# Insertion of GeH₂ into H₂ from GeH₄ decomposition: the assumption of equal [M]

## Statement

For $\mathrm{GeH_4 \rightleftharpoons GeH_2 + H_2}$, the insertion rate constant follows from the decomposition rate constant by

$$k_\mathrm{ins}(T,[\mathrm M])=\frac{k_\mathrm{dec}(T,[\mathrm M])\,RT}{K_p\,p^\circ},\qquad E_\mathrm{dec}=E_\mathrm{ins}+\Delta H-RT .$$

Both relations assume that the two rate constants refer to the same temperature and the same bath-gas concentration $[\mathrm M]$. Suppose instead that decomposition is known at $[\mathrm M]_1$ and insertion is wanted at $[\mathrm M]_2$, at one temperature. With $r=[\mathrm M]_2/[\mathrm M]_1$, the first correction is a factor $r^{\,n}$:

$$k_\mathrm{ins}(T,[\mathrm M]_2)\approx\frac{k_\mathrm{dec}(T,[\mathrm M]_1)\,RT}{K_p\,p^\circ}\;r^{\,n},\qquad n=\left(\frac{\partial\ln k_\mathrm{dec}}{\partial\ln[\mathrm M]}\right)_{T,\,[\mathrm M]_1}.$$

The activation energies need a correction even when $r=1$ at the temperature of interest, if $[\mathrm M]$ varies differently with temperature in the two cases. For decomposition at constant pressure and insertion at constant $[\mathrm M]$,

$$E_\mathrm{ins}^{[\mathrm M]}=E_\mathrm{dec}^{\,p}-\Delta H+(1+n)RT .$$

The added term is $nRT$.

**Conventions.** Concentrations are amounts per volume, $K_p$ is dimensionless, $p^\circ$ is the standard pressure, and $\Delta H$ is the standard reaction enthalpy of decomposition at $T$. An activation energy is $E=RT^2\,\mathrm d\ln k/\mathrm dT$ along the stated path; the superscript names the quantity held constant.

**Premises.** The gas is ideal. The bath gas has fixed composition and is in such excess that $[\mathrm M]=p/RT$. The reaction runs through one energized species $\mathrm{GeH_4^*}$ in steady state (the Lindemann mechanism), with elementary rate constants that depend on temperature alone.

## Size at 700 K

The following is a model of the reaction. Its assumed parameters at 700 K are:

- deactivation constant of $\mathrm{GeH_4^*}$: $k_{-1}=$ 2 × 10¹⁴ cm³ mol⁻¹ s⁻¹
- dissociation constant of $\mathrm{GeH_4^*}$: $k_2=$ 5 × 10⁷ s⁻¹
- equilibrium constant: $K_p=$ 4 × 10⁻⁵, with $p^\circ=$ 10⁵ Pa
- decomposition constant at 1000 Pa: $k_\mathrm{dec}=$ 0.1 s⁻¹
- reaction enthalpy: $\Delta H=$ 150 kJ/mol
- activation energy of decomposition at constant pressure: $E_\mathrm{dec}^{\,p}=$ 175 kJ/mol

At 1000 Pa the bath-gas concentration is 1.72 × 10⁻⁷ mol/cm³. The ratio of deactivation to dissociation is $x_1=k_{-1}[\mathrm M]_1/k_2=$ 0.687, which gives $n=1/(1+x_1)=$ 0.593.

Let insertion be wanted at 1500 Pa, so that $r=$ 1.50. The rate correction is then a factor of 1.27. The energy correction is evaluated separately, at 1000 Pa and with $r=1$ at 700 K; it is $nRT=$ 3.45 kJ/mol.

| Quantity | Equal-[M] relation | With first correction | Full Lindemann result |
|---|---:|---:|---:|
| $k_\mathrm{ins}$ at 1500 Pa, cm³ mol⁻¹ s⁻¹ | 1.46 × 10⁸ | 1.85 × 10⁸ | 1.81 × 10⁸ |
| $E_\mathrm{ins}^{[\mathrm M]}$ at 1000 Pa, kJ/mol | 30.8 | 34.3 | 34.3 |

In the first row, the equal-[M] relation assigns to 1500 Pa a value that belongs to 1000 Pa. In the second row, the first correction is already the full one, as the proof shows.

The equal-[M] relation and the first correction are compared with the full Lindemann result for $k_\mathrm{ins}$ as the insertion pressure varies, at 700 K and with decomposition known at 1000 Pa. All three agree at 1000 Pa; away from it, the equal-[M] value is too high at lower pressures and too low at higher ones. The first correction follows the full curve near 1000 Pa and lies increasingly above it on both sides.

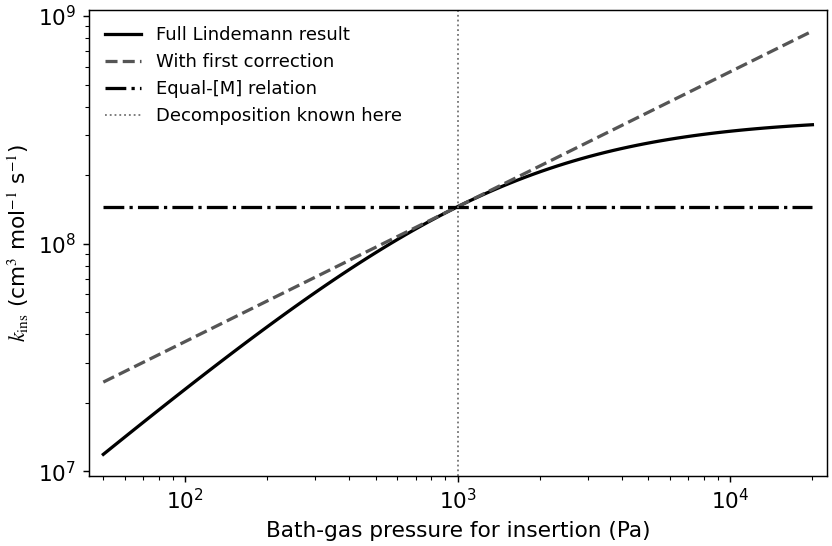

## Proof

### Where the assumption enters

The mechanism is

$$\mathrm{GeH_4+M}\;\underset{k_{-1}}{\overset{k_1}{\rightleftharpoons}}\;\mathrm{GeH_4^*+M},\qquad \mathrm{GeH_4^*}\;\underset{k_{-2}}{\overset{k_2}{\rightleftharpoons}}\;\mathrm{GeH_2+H_2}.$$

Setting production of $\mathrm{GeH_4^*}$ equal to its loss gives

$$[\mathrm{GeH_4^*}]=\frac{k_1[\mathrm M][\mathrm{GeH_4}]+k_{-2}[\mathrm{GeH_2}][\mathrm{H_2}]}{k_{-1}[\mathrm M]+k_2}.$$

The net decomposition rate is $k_2[\mathrm{GeH_4^*}]-k_{-2}[\mathrm{GeH_2}][\mathrm{H_2}]$. Inserting the steady-state concentration turns it into $k_\mathrm{dec}[\mathrm{GeH_4}]-k_\mathrm{ins}[\mathrm{GeH_2}][\mathrm{H_2}]$, with

$$k_\mathrm{dec}=\frac{k_1k_2[\mathrm M]}{k_{-1}[\mathrm M]+k_2},\qquad k_\mathrm{ins}=\frac{k_{-1}k_{-2}[\mathrm M]}{k_{-1}[\mathrm M]+k_2}.$$

At equal $[\mathrm M]$, the factor $[\mathrm M]/(k_{-1}[\mathrm M]+k_2)$ cancels in the ratio. Detailed balance of the two steps then gives

$$\frac{k_\mathrm{dec}}{k_\mathrm{ins}}=\frac{k_1k_2}{k_{-1}k_{-2}}=K_c=\frac{K_p\,p^\circ}{RT}.$$

This cancellation is where the assumption enters. It holds at every point of the fall-off, since no limit of $[\mathrm M]$ was taken.

### Correction to the rate constant

When the concentrations differ, the factor left over is

$$F=\frac{k_\mathrm{ins}(T,[\mathrm M]_2)}{k_\mathrm{ins}(T,[\mathrm M]_1)}=\frac{r(1+x_1)}{1+r x_1}.$$

Because $K_c$ does not depend on $[\mathrm M]$, both rate constants have the same logarithmic slope. Differentiation gives

$$n=\frac{k_2}{k_2+k_{-1}[\mathrm M]}=\frac1{1+x}.$$

Put $u=\ln([\mathrm M]/[\mathrm M]_1)$ and $L=\ln r$. Then

$$\ln F=\int_0^L n(u)\,\mathrm du,\qquad n(u)=\frac{1}{1+x_1e^u},\qquad \frac{\mathrm dn}{\mathrm du}=-n(1-n).$$

The term linear in $L$ is $n(0)L$, which is the factor $r^{\,n}$. Integration by parts gives the remainder:

$$n(0)L-\ln F=\int_0^L(L-u)\,n(1-n)\,\mathrm du .$$

Since $0<n(1-n)\le 1/4$, the remainder lies between 0 and $L^2/8$. The first correction therefore overestimates $k_\mathrm{ins}$ for any $r\neq1$, by a factor of at most $e^{L^2/8}$. For the model above this bound is 1.021, and the actual overestimate is a factor of 1.020.

### Correction to the activation energy

At equal $[\mathrm M]$, the logarithmic derivative of $k_\mathrm{dec}=k_\mathrm{ins}K_c$ is needed. The van 't Hoff equation, $\mathrm d\ln K_p/\mathrm dT=\Delta H/RT^2$, and the factor $1/T$ in $K_c$ give

$$RT^2\frac{\mathrm d\ln K_c}{\mathrm dT}=\Delta H-RT .$$

Hence $E_\mathrm{dec}^{[\mathrm M]}=E_\mathrm{ins}^{[\mathrm M]}+\Delta H-RT$.

At constant pressure $[\mathrm M]=p/RT$, so $\mathrm d\ln[\mathrm M]/\mathrm dT=-1/T$. The chain rule gives

$$E_\mathrm{dec}^{\,p}=E_\mathrm{dec}^{[\mathrm M]}+RT^2\,n\left(-\frac1T\right)=E_\mathrm{dec}^{[\mathrm M]}-nRT .$$

Eliminating $E_\mathrm{dec}^{[\mathrm M]}$ yields

$$E_\mathrm{ins}^{[\mathrm M]}=E_\mathrm{dec}^{\,p}-\Delta H+(1+n)RT .$$

No expansion was used, so $nRT$ is the whole correction when the two concentrations coincide at $T$. It tends to $RT$ in the low-pressure limit, where $n\to1$, and to zero in the high-pressure limit, where $n\to0$. If both activation energies are taken at constant pressure, with the same pressure, the term $-nRT$ occurs in both and cancels.